\section*{Occupation probabilities on the basin-hopping staircase}

\subsection*{Set-up and result}

$N$ identical atoms have coordinates $X$ in a bounded region $\Omega$ of $\mathbb{R}^{3N}$. A quench takes every $X\in\Omega$, apart from a set of zero volume, to a local minimum of the potential energy $V$. The energies of the minima are bounded below.

\textbf{Structures and versions.} Index $i$ labels a structure, with all its positions, orientations, atom permutations and mirror images. $B_i\subset\Omega$ is the set of points that quench to structure $i$, $A_i$ is its total volume and $E_i$ the energy of the minimum. The staircase is
\begin{equation}
\tilde E(X)=E_i \quad\text{for } X\in B_i .
\end{equation}

Permutations and inversion form a group of order $2N!$. For a nonlinear structure with point-group order $o_i$, exactly $o_i$ of these operations can be undone by a rotation. The structure therefore has
\begin{equation}
n_i=\frac{2N!}{o_i}
\label{eq:versions}
\end{equation}
distinct versions. Let $\Omega$ be invariant under permutation and inversion, and let the quench commute with both. All versions then have the same basin volume $a_i$, and $A_i=n_ia_i$.

\textbf{Walk.} From $X$, propose $X'$ with a symmetric density $q(X'|X)=q(X|X')$. Put $w(X)=e^{-\tilde E(X)/kT}$ in $\Omega$ and $w=0$ outside, and write $w_i=e^{-E_i/kT}$. Accept with probability
\begin{equation}
\alpha(X\to X')=\min\!\left[1,\frac{w(X')}{w(X)}\right].
\label{eq:acc}
\end{equation}
An accepted step stores $X'$ itself, not its quenched image. A rejected step counts $X$ again. The walk can reach every set of positive volume in $\Omega$ from every start, so a stationary distribution, once found, is unique and gives the long-run occupations.

\textbf{Result.} On the staircase,
\begin{equation}
p_i=\frac{A_i\,e^{-E_i/kT}}{\sum_j A_j\,e^{-E_j/kT}} .
\label{eq:main}
\end{equation}
Classical canonical sampling of $V$ in the harmonic approximation gives instead
\begin{equation}
p_i^{\rm h}\propto\frac{e^{-E_i/kT}}{o_i\,\nu_i^{\kappa}},\qquad \kappa=3N-6,
\label{eq:harm}
\end{equation}
where $\nu_i$ is the geometric mean of the $\kappa$ vibrational frequencies.

\subsection*{Route A: detailed balance and Gaussian integrals}

\textbf{Staircase.} Multiply (\ref{eq:acc}) by $w(X)\,q(X'|X)$:
\begin{equation}
w(X)\,q(X'|X)\,\alpha(X\to X')=q(X'|X)\,\min[w(X),w(X')] .
\label{eq:db}
\end{equation}
The right side is unchanged when $X$ and $X'$ are exchanged. Let the walker have density $\pi=w/W$ with $W=\int_\Omega w\,dX$. After one step the density at $X'$ is
\begin{equation}
\int\!\pi(X)q(X'|X)\alpha(X\to X')\,dX+\pi(X')\Big[1-\int\! q(X|X')\alpha(X'\to X)\,dX\Big].
\end{equation}
By (\ref{eq:db}) the two integral terms cancel and $\pi(X')$ remains, so $\pi$ is stationary. On $B_i$ the weight is the constant $w_i$, hence
\begin{equation}
p_i=\frac1W\int_{B_i}w\,dX=\frac{A_iw_i}{\sum_jA_jw_j},
\end{equation}
which is (\ref{eq:main}).

\textbf{Harmonic canonical case.} The momentum integrals are common to all structures and cancel. Near one version, with mass-weighted normal coordinates $Q_j$ and $\omega_{ij}=2\pi\nu_{ij}$,
\begin{equation}
V=E_i+\tfrac12\sum_{j=1}^{\kappa}\omega_{ij}^2Q_j^2 .
\end{equation}
Let $g$ be the factor from translation and rotation, taken as common to all structures; this requires equal products of the principal moments of inertia. Then
\begin{equation}
Z_i=g\,n_i\,e^{-E_i/kT}\prod_{j=1}^{\kappa}\int_{-\infty}^{\infty}\!e^{-\omega_{ij}^2Q^2/2kT}dQ
=g\,n_i\,e^{-E_i/kT}\prod_{j=1}^{\kappa}\frac{\sqrt{2\pi kT}}{\omega_{ij}} .
\label{eq:gauss}
\end{equation}
Insert (\ref{eq:versions}) and $\prod_j\omega_{ij}=(2\pi\nu_i)^\kappa$. Dropping common factors leaves (\ref{eq:harm}).

\subsection*{Route B: volume under a graph}

\textbf{Staircase.} Add a height $y$ and consider the body
\begin{equation}
G=\{(X,y):X\in\Omega,\;0<y<w(X)\}.
\end{equation}
Carry out one step of the walk in two moves.
\begin{enumerate}
\item Draw $y$ uniformly from $(0,w(X))$.
\item Propose $X'$ from $q$. Go there if $(X',y)\in G$, otherwise stay.
\end{enumerate}
The proposal succeeds if $y<w(X')$, which has probability $\min[1,w(X')/w(X)]$. With $y$ discarded afterwards, this is the walk defined by (\ref{eq:acc}).

Both moves preserve the uniform distribution on $G$. Move 1 redraws $y$ from its own conditional distribution. Move 2 acts at fixed $y$ within the slice $G_y=\{X:w(X)>y\}$. If the density there is a constant $c$, the density at $X'\in G_y$ becomes
\begin{equation}
c\int_{G_y}q(X'|X)\,dX+c\Big[1-\int_{G_y}q(X|X')\,dX\Big]=c .
\label{eq:slice}
\end{equation}
The stationary occupation of structure $i$ is thus its share of the volume of $G$. Above $B_i$ the body is a column of base $A_i$ and height $w_i$. Its volume is $A_ie^{-E_i/kT}$, and division by the total gives (\ref{eq:main}).

\textbf{Harmonic canonical case.} Replace the staircase by the graph of $e^{-V/kT}$. At height $y=e^{-(E_i+u)/kT}$ the slice around one version is $V<E_i+u$. In the normal coordinates this is an ellipsoid with semi-axes $\sqrt{2u}/\omega_{ij}$ and volume
\begin{equation}
\Phi_i(u)=\frac{(2\pi u)^{\kappa/2}}{\Gamma(\kappa/2+1)\prod_j\omega_{ij}} .
\end{equation}
Stack the slices, with $|dy|=y\,du/kT$:
\begin{equation}
\int_0^\infty\!\Phi_i(u)\,e^{-(E_i+u)/kT}\,\frac{du}{kT}
=e^{-E_i/kT}\,\frac{(2\pi kT)^{\kappa/2}}{\prod_j\omega_{ij}} .
\end{equation}
The integral over $u$ supplied $\Gamma(\kappa/2+1)(kT)^{\kappa/2}$. Multiplication by $g\,n_i$ and removal of common factors gives (\ref{eq:harm}), without a Gaussian integral.

\subsection*{Two funnels}

A funnel $F$ is a set of structures with lowest energy $E_F$. Summing (\ref{eq:main}) over it gives a weight $\mathcal A_F(T)\,e^{-E_F/kT}$ with
\begin{equation}
\mathcal A_F(T)=\sum_{i\in F}A_i\,e^{-(E_i-E_F)/kT}.
\end{equation}
Let $\Delta E=E_2-E_1>0$. Equal occupation at $T_b$ requires
\begin{equation}
kT_b=\frac{\Delta E}{\ln[\mathcal A_2(T_b)/\mathcal A_1(T_b)]} .
\end{equation}
With one structure per funnel, $\mathcal A_F=A_F$ and the condition is explicit:
\begin{equation}
kT_b=\frac{\Delta E}{\ln(A_2/A_1)},\qquad A_2>A_1 .
\label{eq:tb}
\end{equation}
The harmonic canonical balance follows in the same way from (\ref{eq:harm}), provided its denominator is positive:
\begin{equation}
kT_h=\frac{\Delta E}{\ln(o_1/o_2)+\kappa\ln(\nu_1/\nu_2)} .
\label{eq:th}
\end{equation}
Since $A_i=2N!\,a_i/o_i$, the point-group orders enter both balances equally. The two odds differ by a factor independent of temperature:
\begin{equation}
\frac{p_2/p_1}{p_2^{\rm h}/p_1^{\rm h}}=\frac{a_2}{a_1}\left(\frac{\nu_2}{\nu_1}\right)^{\kappa}.
\label{eq:ratio}
\end{equation}

\textbf{Barriers.} By (\ref{eq:acc}) a proposal from $B_i$ into $B_j$ is accepted with certainty if $E_j\le E_i$; the saddle energy between them does not enter. Downhill barriers are removed. Uphill steps keep their cost: along a monotonic climb from structure 2 to a higher structure $m$, the acceptance factors multiply to $e^{-(E_m-E_2)/kT}$. If the proposals are too short to jump over them, high-lying structures between two funnels therefore still slow the exchange, while (\ref{eq:main}) is unaffected.

\subsection*{Model: $\mathrm{Ni}_{38}$}

Funnel 1 is represented by the truncated octahedron ($O_h$, $o_1=$ 48), funnel 2 by one icosahedral structure of assumed order $o_2=$ 10. Further assumed parameters are $\Delta E=$ 0.5 eV, $a_2/a_1=$ 200 and $\nu_1/\nu_2=$ 1.03. The numbers below belong to this model, not to nickel.

Here $\kappa=$ 108 and $A_2/A_1=(a_2/a_1)(o_1/o_2)=$ 960. Equations (\ref{eq:tb}) and (\ref{eq:th}) give $T_b=$ 845 K and $T_h=$ 1220 K. The factor (\ref{eq:ratio}) is 8.22; it exceeds one, so the staircase favours the icosahedral funnel more and balances at the lower temperature.

Compared with harmonic canonical sampling, the staircase shifts the rise of the icosahedral occupation to lower temperatures, as the plot of $p_2$ and $p_2^{\rm h}$ against $T$ shows for fixed $\Delta E=$ 0.5 eV, $a_2/a_1=$ 200, $\nu_1/\nu_2=$ 1.03, $o_1=$ 48 and $o_2=$ 10. The curves cross the line of equal occupation at $T_b$ and $T_h$, and between these two temperatures the methods disagree on which funnel is the more occupied.

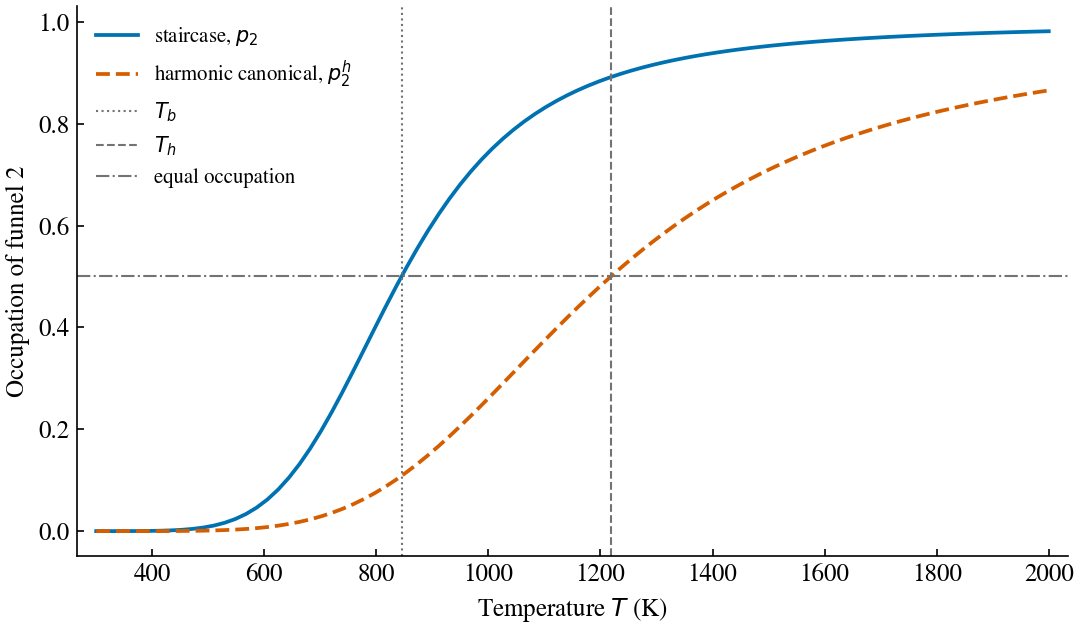

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $p_2$, staircase & $p_2^{\rm h}$, harmonic canonical\\ \hline
600 & 0.0571 & 0.00732\\
900 & 0.603 & 0.156\\
1200 & 0.884 & 0.481
\end{tabular}
\end{center}

\subsection*{What each route assumes}

\textbf{Both routes.} Bounded $\Omega$, a quench defined up to zero volume, storage of the unquenched point, and a walk that reaches all of $\Omega$. For (\ref{eq:harm}): classical statistics, nonlinear structures, harmonic wells extended to infinity, and a common factor $g$.

\textbf{Route A.} The flow must balance between each pair of points, for which symmetric $q$ is used pointwise. The Metropolis form is not essential. With $\alpha=w(X')/[w(X)+w(X')]$ the flow is $q\,w(X)w(X')/[w(X)+w(X')]$, again symmetric, and (\ref{eq:main}) follows unchanged. The harmonic part assumes that the Boltzmann factor separates into one-dimensional integrals.

\textbf{Route B.} The acceptance must be a comparison with a uniform height, which yields the Metropolis form. Symmetry of $q$ is needed in integrated form alone: (\ref{eq:slice}) holds if
\begin{equation}
\int_{G_y}q(X'|X)\,dX=\int_{G_y}q(X|X')\,dX
\end{equation}
for every slice and every $X'$ in it. One-way cycles of proposals within a plateau are then allowed, although they violate pairwise balance. The harmonic part assumes ellipsoidal energy slices and uses their volume.